\section*{Creep of an ageing glass through effective time}

\textbf{Problem.} The relaxation times of a glass grow as the power $\mu$ of its age. A constant stress is applied at age $t_e$. Express the creep after a time $t$ under load through the short-time creep curve, treat the case $\mu=1$, and evaluate the result for a model underfill.

\subsection*{1. Premises and conventions}

The glass is cooled to a temperature below its glass transition and is then held at that temperature. Its age $t_a$ is the time elapsed since it reached the holding temperature. Loading begins at the age $t_e>0$, and $t=t_a-t_e$ is the time under load. The stress $\sigma$ is uniaxial and uniform, and tension is positive. The strain $\varepsilon$ is small and is counted from that of an unloaded specimen with the same thermal history, so it contains neither thermal expansion nor shrinkage due to ageing.

\textbf{P1 (linear response).} The strain is the sum of an instantaneous part with compliance $D_0>0$ and of delayed parts $\varepsilon_k$:
\begin{equation}\label{eq:strain}
\varepsilon = D_0\,\sigma + \sum_k \varepsilon_k .
\end{equation}
Each delayed part is the strain of a spring of compliance $D_k>0$ in parallel with a dashpot of viscosity $\eta_k>0$. The stresses in the two add up to the applied stress:
\begin{equation}\label{eq:kelvin}
\sigma = \frac{\varepsilon_k}{D_k} + \eta_k\,\frac{d\varepsilon_k}{dt} .
\end{equation}
The sum over $k$ is finite, or it stands for a convergent integral over a spectrum with non-negative weight.

\textbf{P2 (fixed compliances).} The compliances $D_0$ and $D_k$ do not depend on age. Ageing acts through the viscosities.

\textbf{P3 (one ageing law).} The retardation times $\tau_k=\eta_k D_k$ grow as
\begin{equation}\label{eq:ageing}
\tau_k(t_a) = \tau_k(t_r)\left(\frac{t_a}{t_r}\right)^{\mu} ,
\end{equation}
with the same constant $\mu\ge 0$ for every $k$ and at every age considered. Here $t_r$ is a reference age that may be chosen freely.

\textbf{P4 (ageing independent of load).} The stress does not alter the law \eqref{eq:ageing}.

\textbf{P5 (initial state).} The stress and all $\varepsilon_k$ vanish for $t<0$. For $t\ge 0$ the stress is bounded and piecewise smooth, with a finite number of jumps.

Multiplying \eqref{eq:kelvin} by $D_k$ gives the equation to be solved:
\begin{equation}\label{eq:ode}
\tau_k(t_e+t)\,\frac{d\varepsilon_k}{dt} + \varepsilon_k = D_k\,\sigma(t) ,
\qquad \varepsilon_k(0)=0 .
\end{equation}
The initial value follows from P5: a bounded stress produces a bounded rate $d\varepsilon_k/dt$, so $\varepsilon_k$ is continuous across a jump of the stress. By P4 the coefficient $\tau_k(t_e+t)$, the retardation time at age $t_e+t$, is a prescribed function of time, and the equation is linear.

The relaxation times at fixed strain obey the same power law as the retardation times. To see this, solve \eqref{eq:strain} for $\sigma$ and insert the result in \eqref{eq:ode}:
\begin{equation}\label{eq:relax}
\frac{d\varepsilon_k}{dt} = \frac{D_k\,\varepsilon}{D_0\,\tau_k} - \sum_j M_{kj}\,\varepsilon_j ,
\qquad M_{kj} = \frac{\delta_{kj} + D_k/D_0}{\tau_k(t_a)} ,
\end{equation}
where $\delta_{kj}$ is the Kronecker symbol. The relaxation times at a given age are the reciprocals of the eigenvalues of $M$. By P2 and P3 every entry of $M$ is proportional to $t_a^{-\mu}$, so every relaxation time is proportional to $t_a^{\mu}$, as the problem requires.

\subsection*{2. The short-time curve and the master curve}

Consider first a comparison material whose retardation times are frozen at the values $\tau_k^e=\tau_k(t_e)$. Under a constant stress $\sigma_0$ that has acted for a time $x$, equation \eqref{eq:ode} has constant coefficients and the solution $\varepsilon_k=D_k\sigma_0\,[1-\exp(-x/\tau_k^e)]$. Inserting this in \eqref{eq:strain} and dividing by $\sigma_0$ gives the compliance
\begin{equation}\label{eq:short}
D(x;t_e) = D_0 + \sum_k D_k\left[1-\exp\left(-\frac{x}{\tau_k^e}\right)\right] .
\end{equation}
We call this the short-time curve of age $t_e$. Part 5 proves that the ageing glass follows it when the time under load is short compared with $t_e$.

The master curve is defined as the short-time curve of the reference age, $D_r(x)=D(x;t_r)$. By \eqref{eq:ageing}, each exponent in \eqref{eq:short} can be written as
\begin{equation}
\frac{x}{\tau_k^e} = \frac{x\,(t_r/t_e)^{\mu}}{\tau_k(t_r)} .
\end{equation}
The factor $(t_r/t_e)^{\mu}$ is the same for all $k$, and by P2 the weights $D_k$ are the same at both ages. Therefore
\begin{equation}\label{eq:shift}
D(x;t_e) = D_r\!\left(x\left(\frac{t_r}{t_e}\right)^{\mu}\right) .
\end{equation}
On an axis of $\ln x$ the short-time curves of different ages thus have one shape. The curve of age $t_e$ is the master curve displaced by $\mu\ln(t_e/t_r)$, towards longer times if $t_e>t_r$.

\subsection*{3. Removing the ageing by a change of variable}

In the ageing glass the retardation times go on growing under load. Define the rate factor $a(t)$ as the ratio of a retardation time at the start of loading to its value at time $t$. By \eqref{eq:ageing},
\begin{equation}\label{eq:rate}
a(t) = \frac{\tau_k^e}{\tau_k(t_e+t)} = \left(\frac{t_e}{t_e+t}\right)^{\mu} = \left(1+\frac{t}{t_e}\right)^{-\mu} .
\end{equation}
This factor does not depend on $k$, because P3 gives all elements the same exponent. Equation \eqref{eq:ode} becomes
\begin{equation}\label{eq:ode2}
\frac{\tau_k^e}{a(t)}\,\frac{d\varepsilon_k}{dt} + \varepsilon_k = D_k\,\sigma .
\end{equation}
Now define the effective time
\begin{equation}\label{eq:Ldef}
L(t) = \int_0^t a(s)\,ds , \qquad \frac{dL}{dt}=a(t) , \qquad L(0)=0 .
\end{equation}
Since $a$ is positive and continuous, $L$ increases strictly with $t$ and can serve as the independent variable. The chain rule gives $d\varepsilon_k/dt=a(t)\,d\varepsilon_k/dL$. The factor $a(t)$ then cancels in \eqref{eq:ode2} and leaves
\begin{equation}\label{eq:odeL}
\tau_k^e\,\frac{d\varepsilon_k}{dL} + \varepsilon_k = D_k\,\sigma .
\end{equation}
This is the equation of the frozen comparison material, with $L$ in the place of time. One change of variable serves all elements at once, because $a$ is common to them.

To solve \eqref{eq:odeL}, multiply it by the integrating factor $\exp(L/\tau_k^e)/\tau_k^e$:
\begin{equation}
\frac{d}{dL}\left[\varepsilon_k\,e^{L/\tau_k^e}\right] = \frac{D_k}{\tau_k^e}\,\sigma\,e^{L/\tau_k^e} .
\end{equation}
Integrate from the start of loading, where $\varepsilon_k=0$, and return to real time in the integral by means of $dL=a(s)\,ds$:
\begin{equation}\label{eq:conv}
\varepsilon_k(t) = D_k\int_0^t \sigma(s)\,\frac{a(s)}{\tau_k^e}\,\exp\left[-\frac{L(t)-L(s)}{\tau_k^e}\right] ds .
\end{equation}
The factor that multiplies $\sigma(s)$ in the integrand equals $-dG_k/ds$, where
\begin{equation}
G_k(s) = 1-\exp\left[-\frac{L(t)-L(s)}{\tau_k^e}\right] .
\end{equation}
Integrate by parts, starting just before $s=0$ so that an initial jump of the stress is included. The boundary term vanishes at the upper end because $G_k(t)=0$, and at the lower end because the stress is still zero there. Hence
\begin{equation}
\varepsilon_k(t) = D_k\int_{0^-}^{t} G_k(s)\,d\sigma(s) ,
\end{equation}
where a jump of the stress contributes its height times the value of $G_k$ at the jump. Sum over $k$, add the instantaneous strain $D_0\sigma(t)=D_0\int_{0^-}^t d\sigma(s)$, and compare with \eqref{eq:short}:
\begin{equation}\label{eq:super}
\varepsilon(t) = \int_{0^-}^{t} D\bigl(L(t)-L(s);\,t_e\bigr)\,d\sigma(s) .
\end{equation}
This is Boltzmann's superposition integral with differences of effective time in place of differences of real time.

In creep the stress jumps from zero to $\sigma_0$ at $s=0$ and then stays constant. The integral \eqref{eq:super} reduces to the contribution of this jump, at which $L(0)=0$. The creep compliance of the ageing glass, $J=\varepsilon/\sigma_0$, is therefore
\begin{equation}\label{eq:creep}
J(t;t_e) = D\bigl(L(t);\,t_e\bigr) .
\end{equation}

\subsection*{4. The effective time in closed form}

Insert \eqref{eq:rate} in \eqref{eq:Ldef} and substitute $u=1+s/t_e$, so that $ds=t_e\,du$:
\begin{equation}\label{eq:Lint}
L(t) = t_e\int_1^{1+t/t_e} u^{-\mu}\,du .
\end{equation}
For $\mu\ne1$ an antiderivative of the integrand is $u^{1-\mu}/(1-\mu)$, and so
\begin{equation}\label{eq:L}
\boxed{\,L(t) = \frac{t_e}{1-\mu}\left[\left(1+\frac{t}{t_e}\right)^{1-\mu}-1\right]\,} \qquad (\mu\ne1) .
\end{equation}
For $\mu=1$ an antiderivative is $\ln u$, and so
\begin{equation}\label{eq:Llog}
\boxed{\,L(t) = t_e\ln\left(1+\frac{t}{t_e}\right)\,} \qquad (\mu=1) .
\end{equation}
The second form is the limit of the first. Put $\delta=1-\mu$ and $y=\ln(1+t/t_e)$, and expand the exponential function in \eqref{eq:L}:
\begin{equation}
\frac{L}{t_e} = \frac{e^{\delta y}-1}{\delta} = y + \frac{\delta\,y^2}{2} + \frac{\delta^2 y^3}{6} + \cdots .
\end{equation}
At fixed $t$ the right side tends to $y$ as $\delta\to0$, which is \eqref{eq:Llog}. For $\mu=0$, equation \eqref{eq:L} gives $L=t$, and \eqref{eq:creep} returns the creep of a material that does not age.

Equations \eqref{eq:creep}, \eqref{eq:L} and \eqref{eq:Llog} are the required result: \emph{creep begun at age $t_e$ follows the short-time curve of that age, read at the effective time $L$}. It holds under P1 to P5, that is, for linear response at constant temperature, with fixed compliances and with one power law of ageing that the load does not disturb. To predict the creep up to the time $t$, the short-time curve must be known for arguments from zero to $L(t)$.

The real time at which a given effective time is reached follows by solving \eqref{eq:L} for $t$:
\begin{equation}\label{eq:inverse}
t = t_e\left\{\left[1+(1-\mu)\frac{L}{t_e}\right]^{1/(1-\mu)}-1\right\} ,
\end{equation}
provided the square bracket is positive. For $\mu=1$, equation \eqref{eq:Llog} gives $t=t_e\,[\exp(L/t_e)-1]$ instead.

\subsection*{5. Short times and bounds}

For $\mu\ge0$ the rate factor \eqref{eq:rate} does not exceed one. Its second derivative is proportional to $\mu(\mu+1)$ with a positive coefficient, so it is convex and lies on or above its tangent at $s=0$. Thus
\begin{equation}
1-\frac{\mu s}{t_e} \le a(s) \le 1 .
\end{equation}
Integrating from $0$ to $t>0$ and dividing by $t$ gives
\begin{equation}\label{eq:Lbound}
1-\frac{\mu t}{2t_e} \le \frac{L}{t} \le 1 .
\end{equation}
To carry this bound over to the strain, let $\Phi(x)=D(x;t_e)-D_0$ be the delayed part of the short-time curve. Each term of \eqref{eq:short} vanishes at $x=0$, increases with $x$ and is concave, apart from the constant $D_0$; hence $\Phi$ has these three properties. Since $L\le t$, the increase gives $\Phi(L)\le\Phi(t)$. A concave function lies on or above its chord, and the chord from $0$ to $t$ gives $\Phi(L)\ge(L/t)\,\Phi(t)$. Together with \eqref{eq:Lbound} these inequalities yield
\begin{equation}\label{eq:bound}
0 \le 1-\frac{\Phi(L)}{\Phi(t)} \le 1-\frac{L}{t} \le \frac{\mu t}{2t_e} .
\end{equation}
The delayed strain of the ageing glass therefore falls short of that of the frozen material by a fraction of at most $\mu t/(2t_e)$, whatever the spectrum. For $\mu\le1$ and $t\le t_e/10$ this fraction is at most $1/20$. It tends to zero with $t/t_e$, which justifies the name given to \eqref{eq:short}.

A second bound follows from \eqref{eq:Lint}. For $u>1$ the integrand decreases as $\mu$ increases, so $L$ decreases with $\mu$ at fixed $t$ and $t_e$. In particular,
\begin{equation}\label{eq:bracket}
t_e\ln\left(1+\frac{t}{t_e}\right) \le L \le t \qquad (0\le\mu\le1) .
\end{equation}
Because $D$ increases with its argument, these two limits bracket the creep of all glasses in this range of $\mu$ that share one short-time curve at age $t_e$.

\subsection*{6. Dependence on the age at loading}

Combining \eqref{eq:creep} with the shift rule \eqref{eq:shift} refers the creep at any loading age to the single master curve:
\begin{equation}\label{eq:master}
J(t;t_e) = D_r(\xi) , \qquad
\xi = \left(\frac{t_r}{t_e}\right)^{\mu} L = \int_{t_e}^{t_e+t}\left(\frac{t_r}{t_a}\right)^{\mu} dt_a .
\end{equation}
For $\mu\ne1$ the integral is
\begin{equation}\label{eq:xi}
\xi = \frac{t_r^{\mu}}{1-\mu}\left[(t_e+t)^{1-\mu}-t_e^{1-\mu}\right] .
\end{equation}
Differentiating the integral in \eqref{eq:master} with respect to $t_e$, which appears in both limits, gives
\begin{equation}
\frac{\partial\xi}{\partial t_e} = t_r^{\mu}\left[(t_e+t)^{-\mu}-t_e^{-\mu}\right] .
\end{equation}
This is negative for $\mu>0$ and $t>0$. Of two specimens held for equal times under equal stress, the one loaded at the greater age therefore creeps less.

The superposition integral can now be checked against the creep formula. Write $L(t;t_e)$ to display the loading age, and let a further step of stress be applied at time $s$, that is, at age $t_e+s$. Splitting the integral \eqref{eq:Ldef} at $s$ and taking out the factor $a(s)$ gives
\begin{equation}
L(t;t_e)-L(s;t_e) = \left(\frac{t_e}{t_e+s}\right)^{\mu} L(t-s;\,t_e+s) .
\end{equation}
By \eqref{eq:shift}, the factor in front converts the short-time curve of age $t_e$ into that of age $t_e+s$. The kernel of \eqref{eq:super} is consequently equal to $J(t-s;\,t_e+s)$. Each step of stress contributes the creep that belongs to the age at which it is applied.

\subsection*{7. Long times}

In this part P1 to P5 are taken to hold at all later ages, so that the limit $t/t_e\to\infty$ can be formed. There are three cases.

For $0\le\mu<1$ the power in \eqref{eq:L} grows without bound, and
\begin{equation}\label{eq:long}
L \sim \frac{t_e^{\mu}\,t^{1-\mu}}{1-\mu} , \qquad \xi \sim \frac{t_r^{\mu}\,t^{1-\mu}}{1-\mu} ,
\end{equation}
where $\sim$ means that the ratio of the two sides tends to one. The leading term of $\xi$ does not contain $t_e$, so the arguments of the master curve for different loading ages approach one another in ratio.

For $\mu=1$ the effective time grows logarithmically. Inserting \eqref{eq:Llog} in the strain of one element gives
\begin{equation}
\varepsilon_k = D_k\sigma_0\left[1-\left(1+\frac{t}{t_e}\right)^{-t_e/\tau_k^e}\right] .
\end{equation}
The element still tends to its full strain $D_k\sigma_0$, but it does so as a power of time instead of exponentially.

For $\mu>1$ the power in \eqref{eq:L} tends to zero, and $L$ tends to the finite value $t_e/(\mu-1)$. The compliance then tends to $D\bigl(t_e/(\mu-1);t_e\bigr)$, and each element stops short of its full strain.

\subsection*{8. A power-law master curve}

For the illustration we choose a continuous spectrum. Label each element by its retardation time $\tau$ at the reference age, and give the elements between $\tau$ and $\tau+d\tau$ the compliance
\begin{equation}\label{eq:spectrum}
dD = D_0\,\frac{m}{\Gamma(1-m)}\left(\frac{\tau}{\theta_r}\right)^{m}\frac{d\tau}{\tau} , \qquad 0<m<1 .
\end{equation}
Here $\theta_r$ is a positive time constant and $\Gamma$ is the gamma function. The weight is positive, as P1 requires. The sum in \eqref{eq:short} becomes an integral over $\tau$, and the substitution $v=x/\tau$ gives
\begin{equation}
D_r(x)-D_0 = D_0\,\frac{m}{\Gamma(1-m)}\left(\frac{x}{\theta_r}\right)^{m}\int_0^\infty \left(1-e^{-v}\right)v^{-m-1}\,dv .
\end{equation}
Integrate by parts. The boundary term $-(1-e^{-v})\,v^{-m}/m$ vanishes at zero because $m<1$, and at infinity because $m>0$. What remains is $m^{-1}\int_0^\infty v^{-m}e^{-v}\,dv=\Gamma(1-m)/m$, so that
\begin{equation}
D_r(x) = D_0\left[1+\left(\frac{x}{\theta_r}\right)^{m}\right] .
\end{equation}
By \eqref{eq:master} the creep strain of the ageing glass is then
\begin{equation}\label{eq:model}
\varepsilon(t) = \sigma_0 D_0\left[1+\left(\frac{L(t)}{\theta_e}\right)^{m}\right] , \qquad
\theta_e = \theta_r\left(\frac{t_e}{t_r}\right)^{\mu} .
\end{equation}
The delayed strain equals the instantaneous strain when $L=\theta_e$. The strain $\varepsilon_f$ of the frozen material is given by the same formula with $t$ in place of $L$, so the ratio of the two delayed strains is $(L/t)^m$.

The slope of the delayed strain on doubly logarithmic axes follows from $dL/dt=a$:
\begin{equation}\label{eq:slope}
n(t) = \frac{d\ln(\varepsilon-\sigma_0D_0)}{d\ln t} = m\,\frac{t\,a(t)}{L(t)} .
\end{equation}
By \eqref{eq:Lbound} this slope tends to $m$ at short times. For $\mu<1$ it tends to $m(1-\mu)$ at long times, by \eqref{eq:rate} and \eqref{eq:long}.

\subsection*{9. Numerical illustration: a model underfill}

\textbf{Data.} An underfill is cooled after cure to 85~$^\circ$C and rests there for $t_e=10$~h. It then carries a tensile stress $\sigma_0=10$~MPa for $t=1000$~h at the same temperature. We assume that it is a glass obeying P1 to P5 throughout, with the spectrum \eqref{eq:spectrum}. The assumed parameters at this temperature are the instantaneous modulus $1/D_0=8$~GPa, the ageing exponent $\mu=0.8$, the creep exponent $m=0.3$, and the time constant $\theta_r=10$~h at the reference age $t_r=1$~h. All results below belong to this model.

\textbf{Short-time curve.} The instantaneous strain is $\sigma_0D_0=0.125$\,\%. By \eqref{eq:model} the time constant at the loading age is $\theta_e=63.1$~h.

\textbf{Effective time.} During the hold the age increases by the factor $1+t/t_e=101$, and every retardation time increases by the factor $1/a=40.1$. Equation \eqref{eq:L} gives
\begin{equation}
L = 75.8\ \mathrm{h} ,
\end{equation}
which is 7.58\,\% of the time under load.

\textbf{Strain.} The ratio of delayed to instantaneous strain at the end of the hold is $(L/\theta_e)^m=1.06$. The table lists the strain $\varepsilon$ from \eqref{eq:model} and the frozen value $\varepsilon_f$ at four times.

\begin{center}
\begin{tabular}{ccccc}
\hline
$t$ (h) & $L$ (h) & $L/t$ & $\varepsilon$ (\%) & $\varepsilon_f$ (\%) \\
\hline
1 & 0.962 & 0.962 & 0.161 & 0.161 \\
10 & 7.43 & 0.743 & 0.191 & 0.197 \\
100 & 30.8 & 0.308 & 0.226 & 0.269 \\
1000 & 75.8 & 0.0758 & 0.257 & 0.411 \\
\hline
\end{tabular}
\end{center}

In the first row the delayed strain lies 1.15\,\% below the frozen value, within the bound of 4.0\,\% set by \eqref{eq:bound}. By the end of the hold the slope \eqref{eq:slope} has fallen from 0.3 to 0.0986, still above its limit of 0.060. The delayed strain reaches the instantaneous strain at $t=582$~h, by \eqref{eq:inverse} with $L=\theta_e$, whereas the frozen material reaches it at 63.1~h.

\textbf{Check in real time.} Take the element with $\tau_k^e=\theta_e$, and divide the hold into 100 steps whose end ages form a geometric sequence. Let $z$ be the length of a step divided by the retardation time at its midpoint. The implicit midpoint rule applied to \eqref{eq:ode} multiplies $D_k\sigma_0-\varepsilon_k$ by $(1-z/2)/(1+z/2)$ in each step. This calculation makes no use of $L$ and ends at $\varepsilon_k/(D_k\sigma_0)=0.6994$. The effective-time solution gives $1-\exp(-L/\theta_e)=0.6994$.

\textbf{The case $\mu=1$.} With the same short-time curve at age $t_e$, equation \eqref{eq:Llog} gives $L=46.2$~h and a final strain of 0.239\,\%. By \eqref{eq:bracket}, the final strain for any $\mu$ from zero to one lies between this value and 0.411\,\%.

The creep curves nearly coincide while $t$ is short compared with $t_e=10$~h, and they fan out at longer times as $L$ falls behind $t$. The figure shows the strain under $\sigma_0=10$~MPa for the frozen material, for the model underfill with $\mu=0.8$ and for $\mu=1$, all with the same short-time curve ($m=0.3$, $\theta_e=63.1$~h). The underfill stays between the two limits set by \eqref{eq:bracket}, and late in the hold it lies much closer to the curve for $\mu=1$ than to the frozen one.

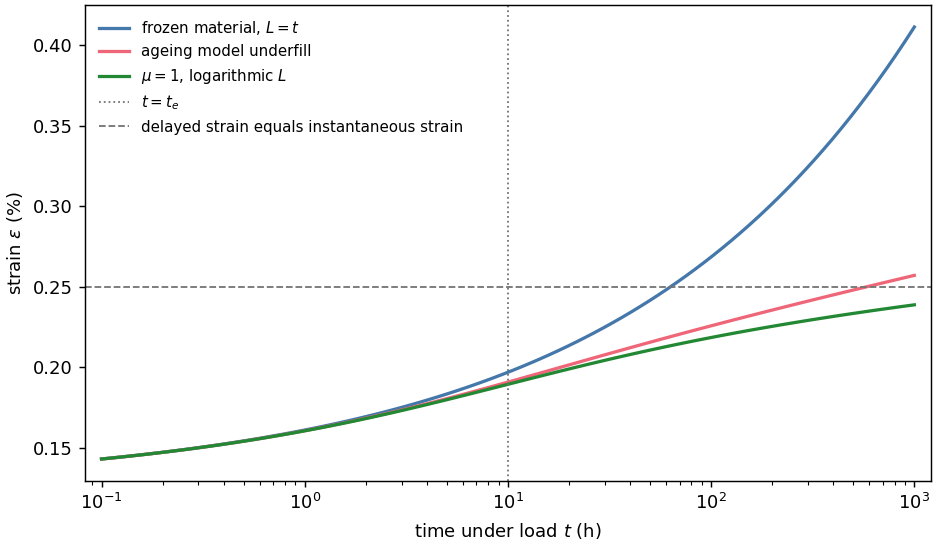

\textbf{Answer.} After 1000~h under load at 85~$^\circ$C the model underfill has reached the point $L=75.8$~h of its short-time curve, and its strain is 0.257\,\%. Reading the same curve at the real time would give 0.411\,\% and would overstate the delayed strain by the factor $(t/L)^m=2.17$.